# The perfect sink in the time lag of a gate oxide

A dopant diffuses with constant diffusivity $D_o$ through an initially clean oxide, $0<x<X$. From $t=0$ a source holds the concentration on the oxide side of $x=0$ at $C_0$. If the silicon at $x=X$ is a perfect sink, the transmitted dose per unit area at late times is

$$Q=\frac{D_oC_0}{X}\,(t-t_L),\qquad t_L=\frac{X^2}{6D_o}.\tag{1}$$

We drop the perfect sink and keep the other premises. Answer each question before reading on.

## Where the sink enters

Define $y=x/X$, $\theta=D_ot/X^2$, $c=C/C_0$ and $f=Q/(C_0X)$, with $C$ the concentration in the oxide. A tilde marks the Laplace transform in $\theta$, with variable $p=u^2$. The diffusion equation becomes $\partial_y^2\tilde c=u^2\tilde c$, so

$$\tilde c=A\cosh[u(1-y)]+B\sinh[u(1-y)].$$

The source requires $A\cosh u+B\sinh u=1/p$. The dose obeys $df/d\theta=-\partial_yc$ at $y=1$, which gives $\tilde f=B/u$.

> **Predict.** Which coefficient does the perfect sink fix?

It sets $c=0$ at $y=1$, hence $A=0$. This is the single step that uses the assumption. Then

$$\tilde f=\frac{1}{u^3\sinh u}=\frac1{p^2}-\frac1{6p}+\dots$$

The pole at $p=0$ gives $f=\theta-1/6$, which is (1). The other poles, $p=-k^2\pi^2$ with $k=1,2,\dots$, give transients that decay as $e^{-k^2\pi^2\theta}$.

## Letting the silicon fill

Take the silicon as semi-infinite and initially free of the dopant, with constant diffusivity $D_s$. The interface is stationary, stores no dopant and is in segregation equilibrium: the concentration on its silicon side is $m$ times that on its oxide side. The decaying solution in the silicon, in units of $C_0$, is

$$\tilde c_s=mA\exp\!\left[-u\sqrt{D_o/D_s}\,(y-1)\right].$$

> **Predict.** Which combination of $m$, $D_s$ and $D_o$ measures the imperfection of the sink?

Flux continuity, $D_o\partial_y\tilde c=D_s\partial_y\tilde c_s$ at $y=1$, gives $D_oB=m\sqrt{D_oD_s}\,A$. Thus $A=\varepsilon B$, and

$$\tilde f=\frac{1}{u^3(\sinh u+\varepsilon\cosh u)},\qquad \varepsilon=\frac1m\sqrt{\frac{D_o}{D_s}}.\tag{2}$$

The perfect sink is the limit $\varepsilon\to0$.

## The first correction

> **Predict.** Does a small $\varepsilon$ shift the line (1), tilt it or bend it?

It bends it. The term of (2) linear in $\varepsilon$, expanded at small $p$, is

$$-\varepsilon\,\frac{\cosh u}{u^3\sinh^2u}=-\varepsilon\left[p^{-5/2}+\tfrac16p^{-3/2}+O(p^{-1/2})\right].$$

Inverting with $p^{-\nu}\to\theta^{\nu-1}/\Gamma(\nu)$ gives

$$f\simeq\theta-\frac16-\frac{\varepsilon}{3\sqrt\pi}\left(4\theta^{3/2}+\theta^{1/2}\right).\tag{3}$$

We have dropped the transients, terms of order $\varepsilon\theta^{-1/2}$ and the second order, which starts with $\varepsilon^2\theta^2/2$. The premises of (3) are therefore late times and $\varepsilon\sqrt\theta\ll1$.

The power $3/2$ comes from the dopant accumulating at the interface. To leading order $A=\varepsilon p^{-3/2}$, so the oxide-side concentration there rises as $2\varepsilon\sqrt{\theta/\pi}$. The concentration drop across the oxide falls by that amount, and its time integral is the leading loss in (3). For large $\theta$ the fraction of the dose lost is

$$\delta\simeq\frac{4\varepsilon\sqrt\theta}{3\sqrt\pi}=\frac{4D_o}{3\sqrt\pi\,mX}\sqrt{\frac{t}{D_s}}.\tag{4}$$

To check (3), expand (2) as a geometric series in $e^{-2u}$ and invert term by term. This keeps all orders in $\varepsilon$:

$$f=\frac{4\sqrt\theta}{1+\varepsilon}\sum_{n=0}^\infty\left(\frac{1-\varepsilon}{1+\varepsilon}\right)^{n}\operatorname{ierfc}\frac{2n+1}{2\sqrt\theta},\tag{5}$$

where $\operatorname{ierfc}w=e^{-w^2}/\sqrt\pi-w\operatorname{erfc}w$.

## Boron with fluorine

Consider boron from a BF₂-implanted gate crossing 5 nm of oxide during an isothermal anneal of 3600 s. Assume $C_0$ = 10²⁰ cm⁻³, $m$ = 0.5, $D_s$ = 10⁻¹³ cm²/s and, without fluorine, $D_o$ = 5 × 10⁻¹⁷ cm²/s. Fluorine is assumed to multiply $D_o$ by 4, uniformly and throughout the anneal, leaving the other parameters unchanged. The results belong to this model.

> **Predict.** Does fluorine make the perfect sink a better or a worse assumption?

Worse: by (4), the loss grows with $D_o$ at fixed time. The table gives losses relative to (1).

| Quantity | Without fluorine | With fluorine |
|---|---|---|
| $t_L$ (s) | 833 | 208 |
| $\theta$ | 0.720 | 2.88 |
| $\varepsilon$ | 0.0447 | 0.0894 |
| Dose from (1) (cm⁻²) | 2.77 × 10¹³ | 1.36 × 10¹⁴ |
| Loss from (3) (%) | 5.0 | 13.2 |
| Loss from (5) (%) | 4.4 | 11.6 |

The first correction overestimates the loss in both cases. Fluorine multiplies it by 2.6, less than the factor 4 implied by (4), because the lag and the $\theta^{1/2}$ term weigh more at the smaller $\theta$.

> **Predict.** With fluorine, which changes by the larger fraction: the dose, or the lag found by extending the dose curve's tangent to zero dose?

The tangent meets the axis at $\theta-f/f'$, where $f'=df/d\theta$. Inserting (3) and keeping the same orders gives the apparent lag

$$\frac{t_{\rm app}}{t_L}\simeq1-\frac{\varepsilon}{\sqrt\pi}\left(4\theta^{3/2}-3\theta^{1/2}\right).\tag{6}$$

Its fractional change grows as $\varepsilon\theta^{3/2}$, against $\varepsilon\theta^{1/2}$ for the dose. At the end of the anneal with fluorine, (6) gives 56 s and the tangent to (5) gives 62 s, compared with $t_L$ = 208 s. The lag changes more: the dose is 11.6% below (1), while a diffusivity inferred as $X^2/(6t_{\rm app})$ from the tangent to (5) is too large by a factor of 3.3.

The fractional reductions of the dose and of the apparent lag from their perfect-sink values are plotted against the anneal time for the oxide with fluorine, with $\varepsilon$ = 0.0894 and $t_L$ = 208 s held fixed. The dose loss varies slowly, whereas the reduction of the lag starts below it, overtakes it and reaches 70% by (5) at the end of the anneal. The first corrections (3) and (6) follow both trends and slightly overestimate the final reductions.

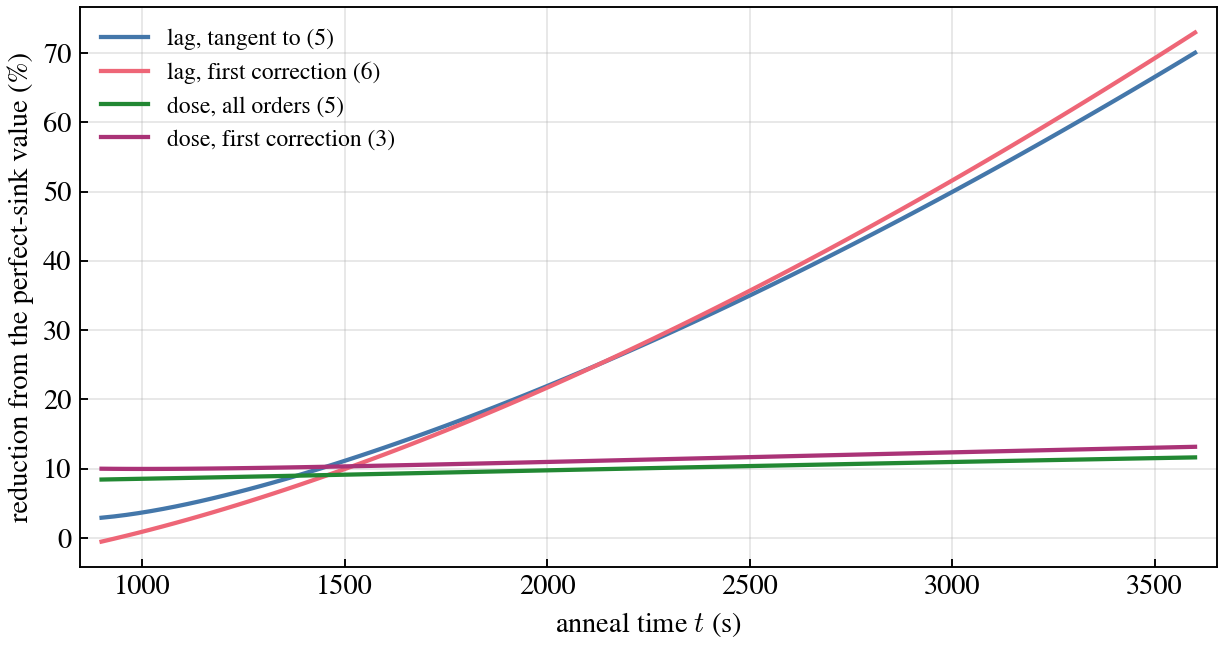

